Dear Ingrid,

To first order in a crystal field that has second-order terms alone, the anisotropy constant $K_1$ that a rare-earth ion contributes to an iron-rich magnet follows from the thermal average of a single quadrupole operator. The six problems below derive that average, turn it into $K_1(T)$, and apply it to model versions of ErFe$_{11}$Ti and HoFe$_{11}$Ti.

The conventions hold throughout. Angular momenta are in units of $\hbar$, and $\mu_{\mathrm B}>0$. The ion stays in its ground multiplet $J$, with Land\'e factor $g_J\neq 1$. An exchange field $B_{\mathrm{ex}}$ from the iron acts on the spin alone, through $2\mu_{\mathrm B}\,\mathbf S\cdot\mathbf B_{\mathrm{ex}}$, and there is no applied field. $K_1$ is an energy per rare-earth ion, namely the coefficient of $\sin^2\theta$ in its free energy, where $\theta$ is the angle between the exchange axis and the crystal axis $c$. The iron magnetisation lies along the exchange axis. A positive $K_1$ therefore favours magnetisation along $c$.

\section*{Problem 1: the exchange-split multiplet}

Find the energy levels, the partition function and the mean angular momentum of the ion in the exchange field alone.

\textbf{Solution.} Within the multiplet, $\mathbf S$ acts as $(g_J-1)\mathbf J$. Let $\mathbf n$ be the unit vector antiparallel to $\mathbf B_{\mathrm{ex}}$ if $g_J>1$ and parallel to it if $g_J<1$. With $J_n=\mathbf J\cdot\mathbf n$,
\begin{equation}
H_{\mathrm{ex}}=-\Delta J_n,\qquad \Delta=2|g_J-1|\mu_{\mathrm B}B_{\mathrm{ex}} .
\end{equation}
The levels are $-m\Delta$ with $m=-J,\dots,J$. Set $a=\Delta/k_{\mathrm B}T$. The geometric sum over $m$ gives
\begin{equation}
Z=\sum_{m=-J}^{J}e^{am}=\frac{\sinh\left[(J+\tfrac12)a\right]}{\sinh(a/2)} .
\label{eq:Z}
\end{equation}
The mean value of $m$ is the logarithmic derivative of $Z$:
\begin{equation}
\langle m\rangle=\left(J+\tfrac12\right)\coth\left[\left(J+\tfrac12\right)a\right]-\tfrac12\coth\frac a2=J\,B_J(x),\qquad x=Ja=\frac{J\Delta}{k_{\mathrm B}T}.
\label{eq:m}
\end{equation}
This defines the Brillouin function $B_J(x)$ used below.

\section*{Problem 2: the quadrupole average}

Find $\langle O_{20}\rangle$ in the same thermal state, where $O_{20}=3J_n^2-J(J+1)$ is referred to the exchange axis.

\textbf{Solution.} The second moment is $\langle m^2\rangle=Z''/Z$, with primes for derivatives with respect to $a$. Write (\ref{eq:Z}) as $Z\sinh(a/2)=\sinh[(J+\frac12)a]$ and differentiate twice:
\begin{equation}
Z''\sinh\frac a2+Z'\cosh\frac a2+\frac14Z\sinh\frac a2=\left(J+\tfrac12\right)^2Z\sinh\frac a2 .
\end{equation}
Division by $Z\sinh(a/2)$ leaves
\begin{equation}
\langle m^2\rangle=J(J+1)-\coth\frac a2\,\langle m\rangle .
\end{equation}
Multiply by 3, subtract $J(J+1)$ and insert (\ref{eq:m}). Since $a/2=x/2J$,
\begin{equation}
\langle O_{20}\rangle=2J(J+1)-3J\coth\left(\frac{x}{2J}\right)B_J(x).
\label{eq:O}
\end{equation}
This is the generalised Brillouin function of order two. For $T\to0$ both $\coth(x/2J)$ and $B_J$ tend to 1, so $\langle O_{20}\rangle\to J(2J-1)$, the value in the state $m=J$.

\section*{Problem 3: from the average to $K_1$}

Add the axial crystal field $H_{\mathrm{cf}}=B_{20}\left[3J_c^2-J(J+1)\right]$, with $J_c$ the component of $\mathbf J$ along $c$. Find $K_1$ to first order in $B_{20}$.

\textbf{Solution.} Scale the crystal field by a factor $\lambda$. The cyclic property of the trace gives
\begin{equation}
\frac{dF}{d\lambda}=\langle H_{\mathrm{cf}}\rangle_\lambda ,
\end{equation}
even though $H_{\mathrm{cf}}$ and $H_{\mathrm{ex}}$ need not commute. To first order, the free energy therefore changes by $F_1=\langle H_{\mathrm{cf}}\rangle$, averaged in the state of Problem 1.

Write $J_c=\cos\theta\,J_n+\sin\theta\,J_e$, where $\mathbf e$ is a unit vector perpendicular to $\mathbf n$. The thermal state is symmetric under rotation about $\mathbf n$. The cross terms in $J_c^2$ thus average to zero, and
\begin{equation}
\langle J_e^2\rangle=\tfrac12\left[J(J+1)-\langle m^2\rangle\right].
\end{equation}
Substitution and collection of terms give
\begin{equation}
F_1=B_{20}\langle O_{20}\rangle\left(1-\tfrac32\sin^2\theta\right).
\end{equation}
The coefficient of $\sin^2\theta$ is
\begin{equation}
K_1=-\tfrac32B_{20}\langle O_{20}\rangle
=-\tfrac32B_{20}\left[2J(J+1)-3J\coth\left(\frac{x}{2J}\right)B_J(x)\right].
\label{eq:K}
\end{equation}
The temperature dependence of $K_1$ at constant $B_{20}$ is that of $\langle O_{20}\rangle$.

\section*{Problem 4: high temperature}

Expand $K_1$ for small $a=\Delta/k_{\mathrm B}T$ at fixed $J$. Then find the leading power of $a$ for crystal-field terms of order $l$, with $l$ even and $l\le2J$.

\textbf{Solution.} At $a=0$ all levels are equally populated. With $X=J(J+1)$, the moments over the $2J+1$ levels are
\begin{equation}
\overline{m^2}=\frac X3,\qquad \overline{m^4}=\frac{X(3X-1)}{15}.
\end{equation}
Odd moments vanish, so to second order in $a$
\begin{equation}
\langle m^2\rangle=\frac{\overline{m^2}+\frac12a^2\,\overline{m^4}}{1+\frac12a^2\,\overline{m^2}}
=\frac X3+\frac{a^2}{2}\left(\overline{m^4}-\overline{m^2}^{\,2}\right)
=\frac X3+\frac{a^2}{90}X(4X-3).
\end{equation}
The factor $4X-3$ equals $(2J-1)(2J+3)$. Hence
\begin{equation}
\langle O_{20}\rangle\simeq\frac{1}{30}J(J+1)(2J-1)(2J+3)\left(\frac{\Delta}{k_{\mathrm B}T}\right)^2 ,
\end{equation}
and (\ref{eq:K}) becomes
\begin{equation}
K_1\simeq-\frac{1}{20}B_{20}\,J(J+1)(2J-1)(2J+3)\left(\frac{\Delta}{k_{\mathrm B}T}\right)^2 .
\label{eq:high}
\end{equation}
If $\Delta$ and $B_{20}$ are constant, a plot of $K_1$ against $1/T^2$ approaches a straight line through the origin, with a slope that fixes the product $B_{20}\Delta^2$.

For order $l$, let $O_{l0}$ be the axial operator of tensor rank $l$ about $\mathbf n$. It is a polynomial of degree $l$ in $J_n$, and we take its leading coefficient $c_l$ positive. The power $J_n^k$ contains tensor ranks up to $k$, and operators of different rank are orthogonal under the trace. Therefore $\mathrm{Tr}(O_{l0}J_n^k)=0$ for $k<l$. In the expansion of $e^{aJ_n}$ the first surviving term is
\begin{equation}
\langle O_{l0}\rangle\simeq\frac{a^l}{l!}\,\frac{\mathrm{Tr}(O_{l0}J_n^l)}{2J+1}
=\frac{a^l}{l!}\,\frac{\mathrm{Tr}(O_{l0}^2)}{(2J+1)\,c_l}.
\end{equation}
The trace on the right is positive, so the power $a^l$ is present. A rank-$l$ crystal-field operator referred to the axes of the crystal is a combination of rank-$l$ operators referred to $\mathbf n$. Of these, $O_{l0}$ alone has a non-zero average in the axially symmetric state. To first order in the crystal field, all terms of order $l$ thus fall as $(\Delta/k_{\mathrm B}T)^l$. The terms of orders 4 and 6 vanish faster than (\ref{eq:high}) as $a\to0$.

\section*{Problem 5: the two ions}

Take Er and Ho as trivalent, with assumed configurations $4f^{11}$ and $4f^{10}$ and Hund's-rule ground multiplets. Each $4f$ electron has the crystal-field energy $A(3\cos^2\vartheta-1)$, where $\vartheta$ is its polar angle from $c$ and $A$ includes the radial average. Find $J$, $g_J$ and $B_{20}$.

\textbf{Solution.} Seven electrons fill all orbitals with spin up. The remaining four (Er) or three (Ho) have spin down and occupy the orbitals with the largest $m_l$: 3, 2, 1, 0 for Er and 3, 2, 1 for Ho. Hence $L=6$ for both ions, with $S=3/2$ for Er and $S=2$ for Ho. The shell is more than half full, so $J=L+S$:
\begin{equation}
J_{\mathrm{Er}}=\tfrac{15}{2},\qquad J_{\mathrm{Ho}}=8 .
\end{equation}
The state $M_J=J$ has $M_L=L$ and $M_S=S$ and is a single determinant. In it $S_z=S=(g_J-1)J$. This gives $g_J-1=S/J$, which is $1/5$ for Er and $1/4$ for Ho.

For one $f$ electron, the recurrence relation of the spherical harmonics for $\cos\vartheta$ yields
\begin{equation}
\langle\cos^2\vartheta\rangle=\frac{16-m_l^2}{63}+\frac{9-m_l^2}{35},\qquad
\langle3\cos^2\vartheta-1\rangle=\frac{2(4-m_l^2)}{15}.
\end{equation}
The sum over the filled spin-up shell is zero. The spin-down electrons give $+4/15$ for Er and $-4/15$ for Ho. By the Wigner--Eckart theorem the summed crystal-field energy acts within the multiplet as $B_{20}\left[3J_c^2-J(J+1)\right]$. In the state $M_J=J$ along $c$ the bracket equals $J(2J-1)$. Comparison gives
\begin{equation}
B_{20}=\frac{4sA}{15J(2J-1)},\qquad s_{\mathrm{Er}}=+1,\quad s_{\mathrm{Ho}}=-1 .
\label{eq:B}
\end{equation}
For equal $A$ the two ions thus have crystal-field coefficients of opposite sign.

\section*{Problem 6: ErFe$_{11}$Ti and HoFe$_{11}$Ti}

Model both compounds with one kind of rare-earth site on a fourfold axis $c$ and keep the second-order crystal field alone. Use the same assumed values for both, independent of temperature: $B_{\mathrm{ex}}=150$~T and $A/k_{\mathrm B}=-50$~K. Compare the rare-earth contributions to $K_1$ at low temperature, at $100$~K and $400$~K, and in the high-temperature limit.

\textbf{Solution.} The exchange splittings $\Delta/k_{\mathrm B}$ are $40.3$~K for Er and $50.4$~K for Ho. From (\ref{eq:B}), $B_{20}/k_{\mathrm B}$ is $-0.127$~K for Er and $0.111$~K for Ho.

For $T\to0$, (\ref{eq:K}) and (\ref{eq:B}) give
\begin{equation}
K_1(0)=-\tfrac32B_{20}J(2J-1)=-\tfrac25sA .
\end{equation}
The two contributions are equal in size and opposite in sign: $K_1(0)/k_{\mathrm B}$ is $20.0$~K for Er and $-20.0$~K for Ho. In this model Er favours the $c$ axis and Ho the plane perpendicular to it.

At finite temperature, (\ref{eq:K}) gives the columns headed ``full'' and (\ref{eq:high}) those headed ``law''. All entries are $K_1/k_{\mathrm B}$ in kelvin per rare-earth ion.

\begin{center}
\begin{tabular}{rrrrr}
$T$ (K) & Er, full & Er, law & Ho, full & Ho, law\\
\hline
$100$ & $8.45$ & $16.6$ & $-10.9$ & $-28.9$\\
$400$ & $0.975$ & $1.04$ & $-1.63$ & $-1.81$
\end{tabular}
\end{center}

In all four cases the quadratic law exceeds the full function in magnitude. At $400$~K the parameter $x$ is $0.756$ for Er and $1.01$ for Ho, and the ratio of full function to law is $0.942$ and $0.902$, respectively.

For the limit of high temperature, insert (\ref{eq:B}) and $\Delta=2(S/J)\mu_{\mathrm B}B_{\mathrm{ex}}$ into (\ref{eq:high}):
\begin{equation}
K_1\simeq-\frac{sA}{75}(J+1)(2J+3)\left(\frac SJ\right)^2\left(\frac{2\mu_{\mathrm B}B_{\mathrm{ex}}}{k_{\mathrm B}T}\right)^2 .
\end{equation}
Both $A$ and $B_{\mathrm{ex}}$ cancel in the ratio of the two compounds:
\begin{equation}
\frac{K_1^{\mathrm{Ho}}}{K_1^{\mathrm{Er}}}\to-\frac{9\cdot19\cdot(1/4)^2}{(17/2)\cdot18\cdot(1/5)^2}=-1.75 .
\end{equation}
The full function gives $-1.29$ at $100$~K and $-1.67$ at $400$~K, between the value $-1$ at $T\to0$ and this limit. The larger exchange splitting of Ho and its larger $J$ thus leave it with the larger contribution at both temperatures, although the two ions start from equal magnitudes.

$K_1/k_{\mathrm B}$ per rare-earth ion, from the full function (\ref{eq:K}), is plotted against temperature for both compounds, with $B_{\mathrm{ex}}=150$~T and $A/k_{\mathrm B}=-50$~K held fixed. The Er contribution stays positive and the Ho contribution negative, and both shrink towards zero on heating, Ho more slowly than Er.

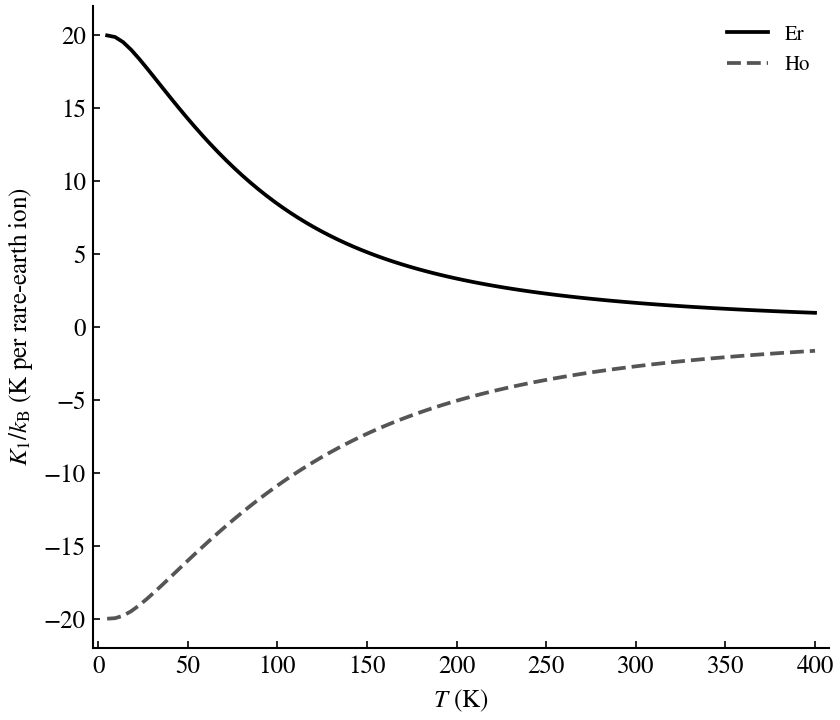

To compare your data with these ratios, subtract the iron contribution from the measured $K_1$ of each compound.

Yours,

Martin